# Choosing a time step in two gauges

A two-band model chain is driven by a uniform field $E$, and its density matrix is advanced with $h=\varepsilon+eE\xi$. Here $\varepsilon$ holds the band energies, and $\xi$ holds the dipole lengths off the diagonal and the Berry connections on it. Multiplying the Bloch states by smooth phases $e^{i\phi_n(k)}$ changes $\xi$ but, with the full $\xi$ retained, not the exact current. The figure shows the eigenvalues of $h$ at two frozen fields, before and after such phases are added.

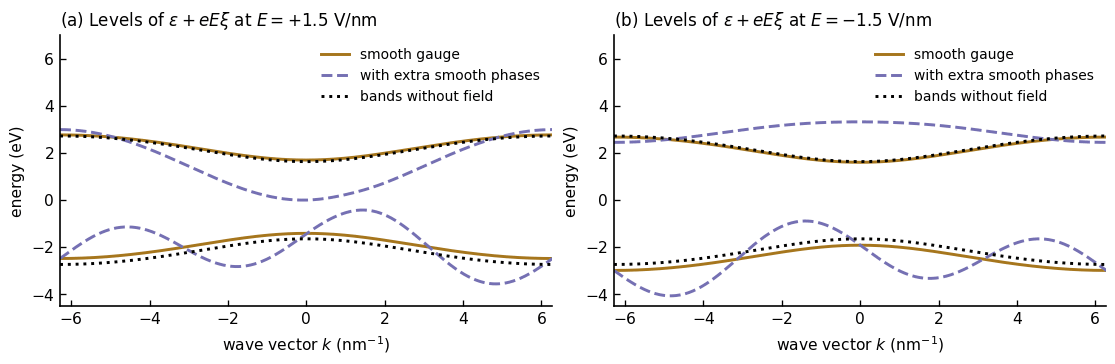

## Exercise

For frozen $h$ without dephasing, fourth-order Runge–Kutta makes a leading phase error of $y^5/120$ per step, with $y=W\Delta t/\hbar$ and $W$ the separation of the two levels. The wave-vector grid covers the whole zone, so the largest $W$ anywhere sets the worst error.

1. Considering both field directions, find the largest $W$ in each gauge. At equal $\Delta t$, what is the ratio of the worst phase errors? By what factor must $\Delta t$ change after the phases are added to restore the smooth-gauge error over a fixed duration?
2. Find where the dashed levels come closest together, and compare them with the solid levels at the same $k$ and field. What does this separation say about how easily the field excites carriers?

## Solution

**1.** Both maxima lie in panel (b). The solid levels are farthest apart at the zone edge:

$$W_{\rm s}\approx2.7+3.0=5.7\ \text{eV}.$$

The dashed levels are farthest apart near $k=-4.8\ \text{nm}^{-1}$, above the deepest dashed minimum:

$$W_{\rm d}\approx2.6+4.1=6.7\ \text{eV}.$$

At equal $\Delta t$ the error ratio is $(6.7/5.7)^5\approx2.2$.

Over a fixed duration the number of steps scales as $1/\Delta t$, so the accumulated error scales as $W^5\Delta t^4$. Equal error requires

$$\frac{\Delta t_{\rm d}}{\Delta t_{\rm s}}=\left(\frac{5.7}{6.7}\right)^{5/4}\approx0.82.$$

The added phases cost about 22% more steps. This is a frozen-field estimate; in a pulse, the time dependence of $h$ adds its own error.

**2.** The closest approach is in panel (a), near $k=1\ \text{nm}^{-1}$, where the dashed levels are about 0.8 eV apart. The solid levels there are about 3.3 eV apart. Since both gauges describe the same electrons in the same field, the small separation says nothing by itself about the ease of excitation.

The missing piece is the motion of $k$. Added phases shift the diagonal elements of $h$ by $-eE\,\partial_k\phi_n$. Along the true path, $\hbar\dot k=-eE$, so the phases of the basis states also rotate in time, and this rotation exactly compensates the shift. Freezing $h$ keeps the shift but stops the rotation.

The level separation is therefore a guide to the time step, while excitation must be read from the propagated density matrix. Choosing a smooth gauge with small phase slopes makes that propagation cheaper without changing its converged result.